\section*{The indirect gap of a compressed SiGe film on Si(001)}

\textbf{Lecturer.} Here is the problem. A film of $\mathrm{Si}_{0.9}\mathrm{Ge}_{0.1}$ is coherent on a thick, unstrained Si(001) substrate at $300\,\mathrm{K}$. Its top surface is free of stress. Find its strains, its lowest gap, and the parts of the narrowing relative to silicon that come from alloying and from strain.

The compiled values for silicon are:
\begin{itemize}
\item fundamental gap $E_{\mathrm{Si}}=1.12\,\mathrm{eV}$ (Wing 2021);
\item valence spin--orbit splitting $\Delta_0=0.044\,\mathrm{eV}$ (Ioffe Institute NSM archive);
\item $C_{11}=165.64\,\mathrm{GPa}$ and $C_{12}=63.94\,\mathrm{GPa}$ (Oses 2018, temperature not stated).
\end{itemize}
The model gives the film silicon's $C_{12}/C_{11}$ and $\Delta_0$, and keeps both independent of strain. Its other parameters are assumed:
\begin{itemize}
\item relaxed lattice constant $a(x)=a_{\mathrm{Si}}(1+\eta x)$, with $\eta=4\,\%$;
\item relaxed gap $E_{g0}(x)=E_{\mathrm{Si}}-\beta x$, with $\beta=0.4\,\mathrm{eV}$;
\item conduction-band deformation potentials $\Xi_d=1\,\mathrm{eV}$ and $\Xi_u=9\,\mathrm{eV}$;
\item valence-band deformation potentials $a_v=2.5\,\mathrm{eV}$ and $b=-2\,\mathrm{eV}$.
\end{itemize}
Tensile strain is positive, $z$ is the growth direction, and electron energy increases upward. The lowest conduction minima are taken to be the $\Delta$ valleys on the cube axes. Band shifts are linear in strain, and confinement is left out.

\textbf{Student.} The film is squeezed in the plane. Can't I just treat that as a loss of volume?

\textbf{Lecturer.} Find the strain tensor first. The film takes the substrate's in-plane lattice constant, so
\begin{equation}
e_{xx}=e_{yy}=\frac{a_{\mathrm{Si}}-a(x)}{a(x)}=-\frac{\eta x}{1+\eta x}=-0.398\,\%.
\end{equation}
The free surface requires $\sigma_{zz}=C_{11}e_{zz}+2C_{12}e_{xx}=0$. Hence
\begin{equation}
e_{zz}=-\frac{2C_{12}}{C_{11}}e_{xx}
=-\frac{2(63.94\,\mathrm{GPa})}{165.64\,\mathrm{GPa}}(-0.398\,\%)
=0.308\,\%.
\end{equation}
Two combinations matter:
\begin{equation}
\mathrm{Tr}(e)=2e_{xx}+e_{zz}=-0.489\,\%,\qquad
e_{zz}-e_{xx}=0.706\,\%.
\end{equation}
The first is the volume change. The second is a tetragonal distortion, which a volume change alone would leave at zero.

\textbf{Student.} But the film stretches along $z$. Why shouldn't the $z$ valleys go down?

\textbf{Lecturer.} Let symmetry set the form of the shift. For a valley on the $x$ axis, $y$ and $z$ are equivalent transverse directions. A diagonal strain therefore shifts it by $p\,e_{xx}+q(e_{yy}+e_{zz})$. With $\Xi_d=q$ and $\Xi_u=p-q$, the valley on axis $i$ shifts by
\begin{equation}
\delta E_i=\Xi_d\,\mathrm{Tr}(e)+\Xi_u e_{ii}.
\end{equation}
Here $\Xi_u>0$ and $e_{zz}>e_{xx}$, so the two $z$ valleys lie above the four in-plane valleys, called $\Delta_4$. Since $e_{xx}=\mathrm{Tr}(e)/3-(e_{zz}-e_{xx})/3$, the lowest edge shifts by
\begin{equation}
\delta E_{\Delta_4}=\left(\Xi_d+\frac{\Xi_u}{3}\right)\mathrm{Tr}(e)-\frac{\Xi_u}{3}(e_{zz}-e_{xx}).
\end{equation}

\textbf{Student.} The six valley shifts average to the volume term. Doesn't the distortion drop out?

\textbf{Lecturer.} It drops out of the average, but the gap is set by the lowest valley. The same applies to the highest valence state. At the zone centre, take three orbital states $X,Y,Z$ that transform like $x,y,z$ under half-turns about the cube axes. Those half-turns forbid coupling between them under diagonal strain. By the same symmetry argument as before, the energy shift of $X$ has the form
\begin{equation}
\delta E_X=a_v\mathrm{Tr}(e)+b(2e_{xx}-e_{yy}-e_{zz}),
\end{equation}
and the others follow by permuting the axes. Define $s=|b|(e_{zz}-e_{xx})$. Because $b<0$, the distortion moves $X$ and $Y$ by $+s$ and $Z$ by $-2s$.

\textbf{Student.} Spin--orbit coupling mixes those orbitals. Surely you can't keep the full $+s$?

\textbf{Lecturer.} For the heavy hole you can. Write the coupling as $(2\Delta_0/3)\,\mathbf L\cdot\mathbf S/\hbar^2$ with $L=1$. The heavy-hole state with $m_L=1$ and spin up contains only $X$ and $Y$. It is the sole state with $m_J=3/2$, so nothing mixes with it. Its energy, measured from the unstrained orbital average, is
\begin{equation}
E_{\mathrm{hh}}=a_v\mathrm{Tr}(e)+\frac{\Delta_0}{3}+s.
\end{equation}
The state with $m_J=-3/2$ has the same energy by time reversal.

\textbf{Student.} And how do you know that a mixed state doesn't end up higher?

\textbf{Lecturer.} Take the two states with $m_J=1/2$, in the order $m_L=1$ with spin down, then $m_L=0$ with spin up. Measured from $E_{\mathrm{hh}}$, their matrix is
\begin{equation}
M=\begin{pmatrix}-2\Delta_0/3&\sqrt2\,\Delta_0/3\\
\sqrt2\,\Delta_0/3&-3s-\Delta_0/3\end{pmatrix}.
\end{equation}
Its trace is $-(\Delta_0+3s)<0$ and its determinant is $2\Delta_0s>0$. Both eigenvalues are therefore negative, and the heavy hole is on top. The upper eigenvalue gives the separation from the light hole:
\begin{equation}
E_{\mathrm{hh}}-E_{\mathrm{lh}}=\frac{\Delta_0+3s-\sqrt{(\Delta_0+3s)^2-8\Delta_0s}}{2}
=18.2\,\mathrm{meV},
\end{equation}
where $s=14.1\,\mathrm{meV}$.

\textbf{Student.} Then $\Delta_0/3$ ought to appear in the gap.

\textbf{Lecturer.} The relaxed valence edge already lies at $\Delta_0/3$, and $E_{g0}$ is measured from that edge. The term cancels in the shift. Subtract the heavy-hole shift from the $\Delta_4$ shift:
\begin{equation}
\begin{aligned}
E_g={}&E_{g0}(x)+\left(\Xi_d+\frac{\Xi_u}{3}-a_v\right)\mathrm{Tr}(e)\\
&-\left(\frac{\Xi_u}{3}+|b|\right)(e_{zz}-e_{xx}).
\end{aligned}
\end{equation}
Now put in the numbers. The relaxed film has
\begin{equation}
E_{g0}=1.12\,\mathrm{eV}-(0.4\,\mathrm{eV})(0.1)
=1080.0\,\mathrm{meV}.
\end{equation}
The volume term is
\begin{equation}
(1.50\,\mathrm{eV})(-0.489\,\%)
=-7.3\,\mathrm{meV},
\end{equation}
and the distortion term is
\begin{equation}
-(5\,\mathrm{eV})(0.706\,\%)
=-35.3\,\mathrm{meV}.
\end{equation}
Their sum with $E_{g0}$ is
\begin{equation}
E_g=1037.4\,\mathrm{meV}=1.037\,\mathrm{eV}.
\end{equation}

\textbf{Student.} Both strain terms are negative. Is that an accident of the numbers?

\textbf{Lecturer.} Put the strains into the formula and you can read off the sign:
\begin{equation}
\begin{aligned}
E_g-E_{g0}=e_{xx}\biggl[&2\left(\Xi_d+\frac{\Xi_u}{3}-a_v\right)\left(1-\frac{C_{12}}{C_{11}}\right)\\
&+\left(\frac{\Xi_u}{3}+|b|\right)\left(1+\frac{2C_{12}}{C_{11}}\right)\biggr].
\end{aligned}
\end{equation}
In this model $\Xi_d+\Xi_u/3-a_v>0$, $\Xi_u>0$ and $C_{11}>C_{12}>0$. The bracket is then positive, so compression, with $e_{xx}<0$, narrows the gap.

\textbf{Student.} I'd still have put most of the narrowing down to germanium's smaller gap.

\textbf{Lecturer.} Compare the two parts. Alloying alone lowers the gap by $40.0\,\mathrm{meV}$, and strain lowers it by a further $42.6\,\mathrm{meV}$. In this model strain contributes the larger part. The total narrowing from silicon is $82.6\,\mathrm{meV}$, or $2.07$ times that from alloying alone. The lowest gap runs from the heavy hole to $\Delta_4$ and equals $1.037\,\mathrm{eV}$ for the assumed parameters.

The plot below shows the gap against germanium fraction, with all other parameters held at the values used above: for the relaxed film, with the volume term added, and with both strain terms. The volume term lowers the relaxed gap only slightly, and most of the strain narrowing comes from the distortion. At the marked composition, $x=0.1$, the drop from the silicon line to the relaxed curve is close to the further drop to the coherent film's curve.

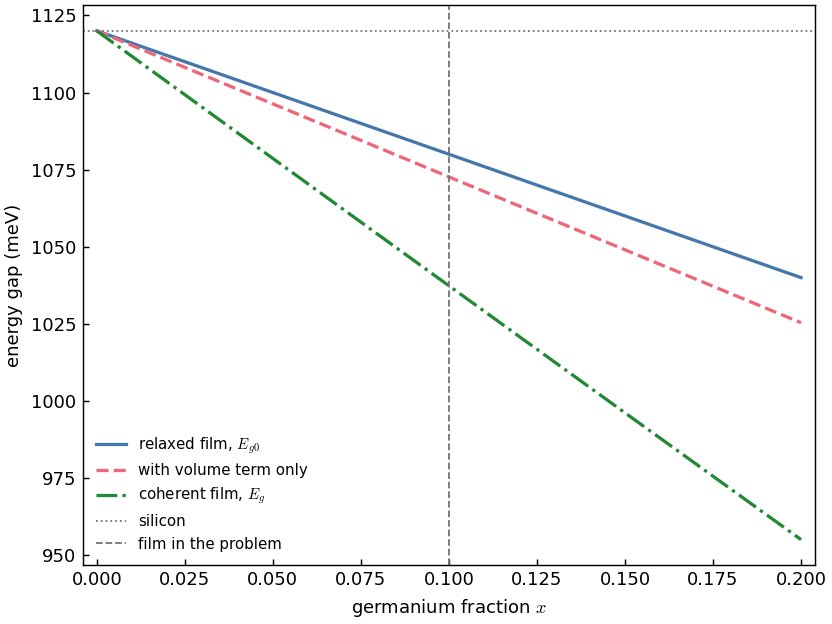

